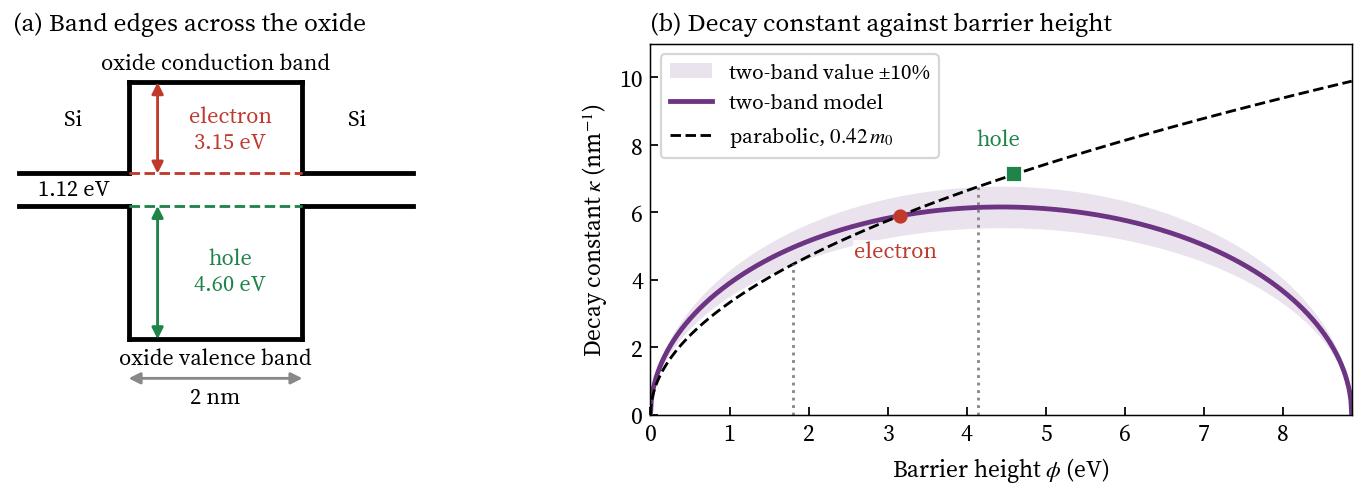

**1. On which side of the red dot does the parabolic formula make the oxide too transparent?**

Panel (b) compares two simple models of a carrier tunnelling through silica between silicon contacts, at normal incidence and with no voltage applied. The carrier sits at its silicon band edge, a height $\phi$ below the oxide conduction band for an electron, or above the oxide valence band for a hole. Its wavefunction decays as $e^{-\kappa x}$, so a smaller $\kappa$ means more transmission.

To the left of the dot the dashed curve runs below the purple one. There the parabolic formula gives too slow a decay and too much transmission, taking the two-band model as reference. To the right the error changes sign. At the dot the two agree by construction: the two-band mass was chosen to reproduce the electron's decay constant.

**2. For which barriers is the parabolic $\kappa$ within 10% of the two-band value?**

Follow the dashed curve while it stays inside the shaded strip. The dotted lines mark where it enters and leaves.

The limits follow from one ratio. The parabolic form has $\kappa^2\propto\phi$, while the two-band form has $\kappa^2\propto\phi(1-\phi/E_g)$, because the decay must vanish at both edges of the oxide gap $E_g=8.87$ eV. With the curves matched at 3.15 eV,

$$
\frac{\kappa_{\rm par}}{\kappa_{\rm two}}=\sqrt{\frac{E_g-3.15\ \text{eV}}{E_g-\phi}}=\sqrt{\frac{5.72\ \text{eV}}{8.87\ \text{eV}-\phi}} .
$$

Setting this to 0.9 and 1.1 gives **1.81 eV to 4.14 eV**. This is a range of agreement between models. The symmetric two-band model is itself an idealization, so the strip is not an error bar for real silica.

**3. Bands are most nearly parabolic close to their edges. Why, then, does the dashed curve lie outside the strip at small $\phi$?**

Its mass belongs to a different energy. The value $0.42\,m_0$, with $m_0$ the free-electron mass, is an effective tunnelling mass that gives the right decay at 3.15 eV. It has already absorbed the bending of the purple curve up to that point. At the band edge the two-band model has the larger mass

$$
\frac{0.42\,m_0}{1-3.15/8.87}=0.65\,m_0 .
$$

As $\phi\to0$ both curves go to zero, but their ratio tends to $\sqrt{5.72/8.87}=0.80$, a 20% shortfall.

A parabola drawn with $0.65\,m_0$ would succeed near the edge instead, staying within 10% from zero up to about 1.5 eV. At the electron's barrier it would be about 25% too high. The square-root formula can therefore serve either region, but one mass cannot serve both.

**4. Suppose you need the exponential factor $e^{-2\kappa d}$ to within a factor of 2, with $d=2$ nm. How much of the range survives?**

Much less, because an error in $\kappa$ is multiplied by $2d=4$ nm and then exponentiated. At the right-hand dotted line the dashed curve is about $0.6\ \text{nm}^{-1}$ above the purple one. That changes the exponent by 2.4 and the factor by about 11, although $\kappa$ is off by only 10%.

For a factor of 2, the error in $\kappa$ must stay below $\ln 2/(4\ \text{nm})=0.17\ \text{nm}^{-1}$. Near the crossing, expanding the ratio from question 2 gives a relative error of $\Delta\phi/(2\times5.72\ \text{eV})$, where $\Delta\phi$ is the distance from 3.15 eV. With $\kappa\approx5.9\ \text{nm}^{-1}$,

$$
\Delta\phi\approx\frac{0.17}{5.9}\times11.44\ \text{eV}\approx0.33\ \text{eV}.
$$

The usable range is now roughly **2.8 to 3.5 eV**. Its width scales as $1/d$ in this estimate, so a 4 nm oxide would halve it.

**5. Can the same parabola compare electrons with holes? If not, can the simple formula be rescued?**

The comparison needs the formula to hold at both markers, and the green square lies beyond the right-hand dotted line. On the dashed curve the two decay constants differ by $1.23\ \text{nm}^{-1}$, so the electron's exponential factor is larger by $e^{4\times1.23}\approx140$.

Now measure straight down from the green square to the purple curve and multiply that distance by 4 nm. Exponentiated, the result raises the hole's factor roughly fiftyfold, which leaves the electron an advantage of only about 3. The purple curve is nearly flat here because both carriers tunnel at energies not far from the middle of the oxide gap, where moving away from one band means approaching the other.

The square root can still be used if the hole gets its own mass. Matching the purple curve at 4.60 eV requires

$$
0.65\,m_0\left(1-\frac{4.60}{8.87}\right)\approx0.31\,m_0 .
$$

Repeating the estimate of question 4 around this new crossing gives a factor-of-2 range of about 0.24 eV on either side, or roughly **4.4 to 4.8 eV**. Within this model, two locally fitted parabolas can do what a single shared mass cannot.